Semiclassical quantum defect and core polarisation

1. Statement

An electron moves in the spherical potential V(r) = −Z/r + ΔV(r), with Z > 0. The core term ΔV is bounded and falls off at least as fast as r⁻³. Atomic units are used: ħ, the electron mass and e²/(4πε₀) equal 1. For a donor with isotropic band mass m* in a medium of dielectric constant κ, the units of length and energy become

a* = κ(mₑ/m*)a₀,  E* = (m*/mₑ)E_h/κ²,

where a₀ is the Bohr radius and E_h the Hartree energy. Energies are counted from the ionisation threshold, which for a donor is the band edge. The reduced radial function of angular momentum l obeys

u″ + [2(E − V) − l(l + 1)/r²]u = 0,  u(0) = 0.  (1)

Write L = l + ½ and define the radial momenta with and without the core term,

p = √[2(E − V) − L²/r²],  p₀ = √[2E + 2Z/r − L²/r²].

The symbol ∫[a, b] denotes an integral from a to b.

Quantum defect. In the leading semiclassical approximation, π times the quantum defect δₗ is the excess of the radial action over the pure Coulomb action at E = 0:

πδₗ = lim(R→∞) ( ∫[r₁, R] p dr − ∫[r₀, R] p₀ dr ).  (2)

Here r₁ is the inner turning point of p, and r₀ = L²/(2Z) is that of p₀.

Levels. The bound state with nᵣ radial nodes and principal quantum number n = nᵣ + l + 1 has the energy

E = −Z²/[2(n − δₗ)²],  (3)

in which the defect takes its threshold value (2) as n → ∞.

Threshold phase. At E = 0 and large r the regular solution is

u ∝ r^(1/4) sin(√(8Zr) − πL + π/4 + ηₗ),  with ηₗ = πδₗ.  (4)

The phase shift ηₗ vanishes for ΔV = 0 and is followed continuously as ΔV is switched on.

Core polarisation. The electron produces a field of strength 1/r² at the core. A core of polarisability α > 0 that follows this field instantaneously lowers the energy by α/2 times the squared field. This tail is capped at a core radius r_c:

ΔV = −α/(2r⁴) for r ≥ r_c,  ΔV = −α/(2r_c⁴) for r < r_c.  (5)

If the core lies inside the centrifugal barrier, the semiclassical defect to first order in α is

δₗ = 3αZ²/[4(l + ½)⁵].  (6)

First-order wave mechanics gives, for l ≥ 1 and r_c → 0,

δₗ = 3αZ²/[4L(L² − ¼)(L² − 1)],  (7)

whose leading term at large l is (6).

2. Route A: the radial action

Quantisation. The substitution y = ln r, u = √r w(y) moves the origin to y = −∞ and turns (1) into

d²w/dy² + K²w = 0,  K² = 2r²(E − V) − l(l + 1) − ¼ = r²p².

This Langer transformation is the source of L² in place of l(l + 1). Suppose that for E < 0 there is one allowed interval r₁ < r < r₂, bounded by simple turning points. The leading WKB solution that decays towards the origin, continued through r₁ with the Airy connection formula, is K^(−1/2) sin(∫K dy + π/4). Since K dy = p dr,

u ∝ p^(−1/2) sin( ∫[r₁, r] p dr′ + π/4 ).  (8)

The solution that decays beyond r₂ has the same form, with the integral running from r to r₂. The two are proportional when their phases add up to a multiple of π, which gives

S(E) ≡ ∫[r₁, r₂] p dr = π(nᵣ + ½).  (9)

The Coulomb action. Put n* = Z/√(−2E) and ξ² = 1 − L²/n*². Completing the square in 1/r gives

p₀² = (Zξ/L)² − L²(1/r − Z/L²)².

The allowed interval is therefore covered by an angle θ running from 0 to π, with

1/r = (Z/L²)(1 + ξ cos θ),  p₀ = (Zξ/L) sin θ,  dr/(r²p₀) = dθ/L.  (10)

Differentiating an action with respect to a parameter produces no end-point terms, because the momentum vanishes at the turning points. For the Coulomb action S₀ at fixed E this gives ∂S₀/∂L = −L∫dr/(r²p₀) = −π. At L = n* the interval shrinks to a point and S₀ = 0. Hence

S₀(E) = π(n* − L).

The level formula. Define an energy-dependent defect by

πδₗ(E) = S(E) − S₀(E).

Condition (9) becomes n* − L + δₗ(E) = nᵣ + ½, that is, n* = n − δₗ(E). With E = −Z²/(2n*²), this is (3) with the defect taken at the energy of the level.

The threshold limit. Both S and S₀ diverge as E → 0, so their difference is treated directly. Replace ΔV by λΔV, call the momentum p_λ, and suppose that the single allowed interval persists for 0 ≤ λ ≤ 1. Since ∂p_λ/∂λ = −ΔV/p_λ,

πδₗ(E) = −∫[0, 1] dλ ∫ (ΔV/p_λ) dr,  (11)

where the inner integral covers the allowed interval of p_λ. At large r and small |E| the momentum approaches √[2Z(1/r − 1/r₂)]. With ΔV of order r⁻³, the region beyond a large radius R then contributes at most a constant times R^(−3/2), however large r₂ is. The limit E → 0 can thus be taken inside (11), with the upper end moved to infinity. The same differentiation in λ, applied to the bracket in (2), gives this same double integral. Therefore δₗ(E) tends to the δₗ of (2).

The phase. At E = 0 put x = √(8Zr) and ν = 2L = 2l + 1. Then p₀ dr = √(x² − ν²) dx/x, and

∫[r₀, r] p₀ dr′ = √(x² − ν²) − ν arccos(ν/x),

which approaches x − πL at large x. By (2), the integral of p exceeds this by πδₗ at large r, where also p^(−1/2) ∝ r^(1/4). Insertion in (8) gives (4) with ηₗ = πδₗ.

The polarisation tail. For the potential (5) at E = 0 and r ≥ r_c,

r⁴p² = 2Zr³ − L²r² + α.

This cubic has its minimum at r = L²/(3Z), where it equals α − L⁶/(27Z²). It has two positive zeros, with a barrier between them, if

g ≡ αZ²/L⁶ < 1/27.  (12)

Let r_c lie between these zeros. Inside the core, r²p² = 2Zr + αr²/r_c⁴ − L² increases with r and is negative at r_c, so the whole core is forbidden. The allowed region then starts at the outer zero, and the action is independent of r_c. Scaling r by L²/Z shows that δₗ/L is a function of g alone, so g is the expansion parameter.

To first order, p_λ is replaced by p₀ in (11). The substitution (10) gives

πδₗ(E) = (α/2) ∫ dr/(r⁴p₀) = [αZ²/(2L⁵)] ∫[0, π] (1 + ξ cos θ)² dθ.

The last integral is π(1 + ξ²/2) = (π/2)(3 − L²/n*²), so that

δₗ(E) = αZ²(3 − L²/n*²)/(4L⁵).  (13)

At threshold n* → ∞, and (13) becomes (6).

3. Route B: perturbation of the Coulomb waves

This route solves (1) to first order in ΔV. It uses neither turning points nor connection formulas, and it obtains the level shifts and the threshold phase separately.

The defect of a level. A spherical ΔV conserves l, and the Coulomb levels of one l are nondegenerate. The first-order shift is therefore ΔE = ⟨ΔV⟩, the average over the normalised Coulomb function uₙₗ. Expanding (3) gives E = −Z²/(2n²) − Z²δ/n³ + …, so the shifted level has the form (3) with the defect

δₙₗ = −(n³/Z²) ∫[0, ∞] uₙₗ² ΔV dr.  (14)

One Coulomb average follows from the Hellmann–Feynman theorem. Treat l as a continuous parameter at fixed nᵣ. The derivative of the radial Hamiltonian is L/r² and that of the energy is Z²/n³, so

⟨r⁻²⟩ = Z²/(n³L).  (15)

The threshold phase. For E = 0 and ΔV = 0, the substitutions x = √(8Zr) and u = √r J(x) turn (1) into Bessel's equation of order ν = 2l + 1. Take the regular solution as

f = √(πr) J_ν(x).

The large-argument form of the Bessel function gives

f → (r/2Z)^(1/4) sin χ,  χ = x − πL + π/4,

where dχ/dr = √(2Z/r). Normalise the perturbed solution so that u → (r/2Z)^(1/4) sin(χ + ηₗ), which is the form (4). Multiplying the equation for u by f, that for f by u, and subtracting gives

(fu′ − uf′)′ = 2ΔV f u.

The Wronskian fu′ − uf′ vanishes at the origin and tends to −sin ηₗ at infinity. Thus sin ηₗ = −2∫f ΔV u dr, and to first order

ηₗ = −2 ∫[0, ∞] f² ΔV dr.  (16)

The link between levels and phase. With ρ = 2Zr/n = x²/(4n), the bound Coulomb functions are

uₙₗ = √[Z(n − l − 1)!/(n²(n + l)!)] ρ^(l+1) exp(−ρ/2) Λ(ρ).

Here Λ is the generalised Laguerre polynomial of degree n − l − 1 and order ν, with Λ(0) = (n + l)!/[(n − l − 1)! ν!]. As n → ∞ at fixed l, the ratio of factorials under the root behaves as n^(−ν). The Mehler–Heine formula gives n^(−ν)Λ → (2/x)^ν J_ν(x), uniformly for bounded x. Together they give

n³uₙₗ² → 2Z²r J_ν²(x) = (2Z²/π) f².

Beyond a large radius R we have |ΔV| ≤ D/r³ ≤ D/(Rr²) for some constant D. By (15), that region contributes at most D/(LR) to (14), whatever the value of n. The limit may therefore be taken under the integral:

δₗ = lim(n→∞) δₙₗ = −(2/π) ∫[0, ∞] f² ΔV dr = ηₗ/π.  (17)

This establishes (3) and (4) to first order in ΔV, for every l.

The polarisation tail. Near the origin uₙₗ² ∝ r^(2l+2). For l ≥ 1 the cap in (5) therefore changes ⟨ΔV⟩ by an amount of order r_c^(2l−1), and ⟨ΔV⟩ → −(α/2)⟨r⁻⁴⟩ as r_c → 0. For l = 0 the average grows as 1/r_c, so r_c has to be kept finite.

The Coulomb averages obey Kramers' relation, valid for q > −ν:

(q + 1)(Z²/n²)⟨r^q⟩ − (2q + 1)Z⟨r^(q−1)⟩ + (q/4)(ν² − q²)⟨r^(q−2)⟩ = 0.

For l ≥ 1 both q = −1 and q = −2 are allowed, and they give

(L² − ¼)⟨r⁻³⟩ = Z⟨r⁻²⟩,

2(L² − 1)⟨r⁻⁴⟩ = 3Z⟨r⁻³⟩ − (Z²/n²)⟨r⁻²⟩.

With (15) and L² − ¼ = l(l + 1),

⟨r⁻⁴⟩ = Z⁴[3 − l(l + 1)/n²]/[2n³L(L² − ¼)(L² − 1)].

Equation (14) then yields

δₙₗ = αZ²[3 − l(l + 1)/n²]/[4L(L² − ¼)(L² − 1)],  (18)

and the limit n → ∞ is (7).

Recovery of the action formula. Consider more generally a tail −C/r^(k+2), with k a positive integer smaller than ν and with the cap shrunk to zero. Define

B = (2k)!/(k!)²,  P = (ν − k)(ν − k + 1)…(ν + k).

The Weber–Schafheitlin integral, which converges for ν > k, is

∫[0, ∞] J_ν²(x) x^(−2k−1) dx = B/(2^(2k+1) P).

In the variable x, (16) equals 4πC(8Z)^k times this integral, so

ηₗ = 2πC(2Z)^k B/P.  (19)

For k = 2 and C = α/2 this is π times (7), in agreement with the result from Kramers' relation.

The right side of (2), to first order in C, is C∫dr/(r^(k+2)p₀). The substitution t = r₀/r turns it into a beta integral:

[C/(L r₀^k)] ∫[0, 1] t^(k−1/2)(1 − t)^(−1/2) dt = 2πC(2Z)^k B/ν^(2k+1).  (20)

The ratio of the phase (19) to the excess action (20) is

ν^(2k+1)/P = 1/[(1 − 1/ν²)(1 − 4/ν²)…(1 − k²/ν²)],

which tends to 1 as l → ∞. The phase thus becomes the excess action for each such tail, and by linearity for any finite sum of attractive tails. This is (2) to first order, and the case k = 2 is (6).

4. What each route assumes

Both routes assume one particle of constant scalar mass in a local, spherical, energy-independent potential. The potential is Coulombic at large r, with a bounded correction of order r⁻³ or smaller. The form (5) adds a core that responds linearly and instantaneously to the electron's field.

Route A assumes the leading WKB form, which requires |dK/dy| ≪ K² away from the turning points. For the Coulomb problem at threshold K² = 2Zr − L², and the ratio |dK/dy|/K² is Zr/K³. At fixed r/r₀ this scales as 1/L, and at r = 2r₀ it equals 1/L. For a perturbation that acts at radii of order r₀, the premise is thus one of large L. The route also assumes one allowed interval with simple turning points at every stage of switching on ΔV. It makes no expansion in ΔV to reach (2), (3) and (4). Formula (6) needs in addition a core inside the barrier and first order in g.

Route B assumes that first order in ΔV suffices, with a shift small against the level spacing Z²/n³, that is, |δₙₗ| ≪ 1. It puts no condition on the local wavelength, and (17) holds for every l. Formulas (7) and (18) need l ≥ 1, with the first order in α taken before r_c → 0. Large l enters in the last step, where the phase is identified with the action.

The common range of the routes is first order in α at large l. The ratio of (7) to (6) is

L⁴/[(L² − ¼)(L² − 1)] = 1 + 5/(4L²) + …,

which equals 2.025, 1.240, 1.112 and 1.011 for l = 1, 2, 3 and 10.

5. Central-cell shifts of a model donor in silicon

Take Z = 1 and the static dielectric constant of Si, κ = 11.7 (compiled value, Ioffe Institute, 300 K). The model has a single isotropic band with an assumed mass m* = 0.3 mₑ. Its units are a* = 2.06 nm and E* = 59.6 meV, and its unshifted ground level is bound by 29.8 meV.

The central cell is represented by (5), with an assumed polarisability α = 0.02 a*³ and an assumed radius r_c = 0.25 a*. This is a well of radius 0.516 nm and depth 153 meV, joined to the polarisation tail. All the following values belong to this model.

For l = 1, g = 0.00176, and r_c lies inside the barrier; both conditions then hold for higher l as well. For l = 0, g = 1.28 violates (12). The turning point then lies inside the core, at 0.0996 a*, and (2) is evaluated with the capped potential. The threshold defects are:

l | action (2) | tail formula (6) | wave integral (17) with cap | wave formula (7)
0 | 0.0913 | not applicable | 0.0842 | not applicable
1 | 0.00200 | 0.00198 | 0.00320 | 0.00400
2 | 1.54 × 10⁻⁴ | 1.54 × 10⁻⁴ | 1.90 × 10⁻⁴ | 1.90 × 10⁻⁴
3 | 2.86 × 10⁻⁵ | 2.86 × 10⁻⁵ | 3.17 × 10⁻⁵ | 3.17 × 10⁻⁵

The values from (2) and (6) differ by the higher orders in g. Those from (17) and (7) differ by the effect of the cap, which lowers the p defect by 20 percent. On both routes the s defect is more than ten times the p defect.

The wave and action defects are compared in the figure, each divided by the tail formula (6), with (7) drawn for continuous l and the tabulated p, d and f values for α = 0.02 a*³ and r_c = 0.25 a* shown as points. The action (2) stays close to (6), whereas (7) is 2.02 times as large at l = 1 and approaches (6) only as l grows. The cap matters visibly only for l = 1, where it reduces this ratio to 1.62.

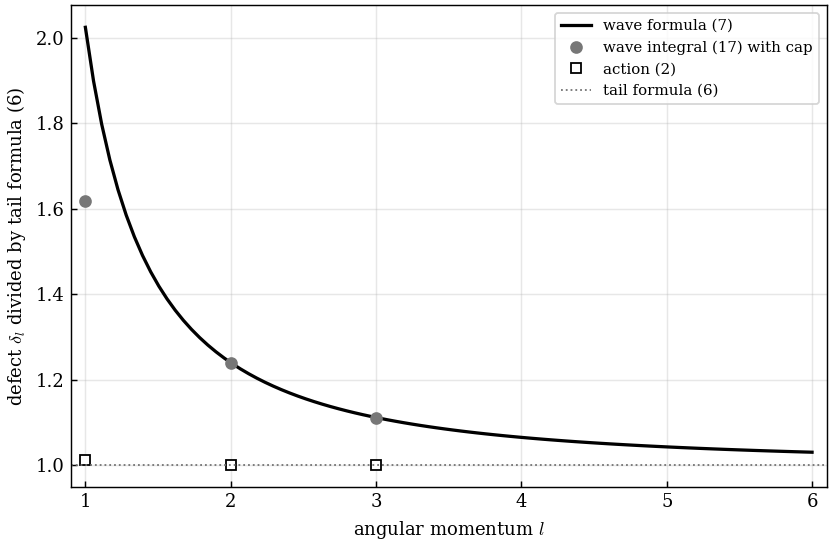

With the s defect from (2) held at its threshold value, (3) places the 4s level 0.0881 meV below its hydrogenic position. First-order perturbation theory lowers the 1s level by 5.31 meV and the 2s level by 0.636 meV. By (14) these shifts correspond to defects of 0.0891 and 0.0853, both within ten percent of the threshold value 0.0842 from (17). To that accuracy, the first-order central-cell shifts of these two levels follow the law ΔE = −E*δ₀/n³ with a single defect δ₀.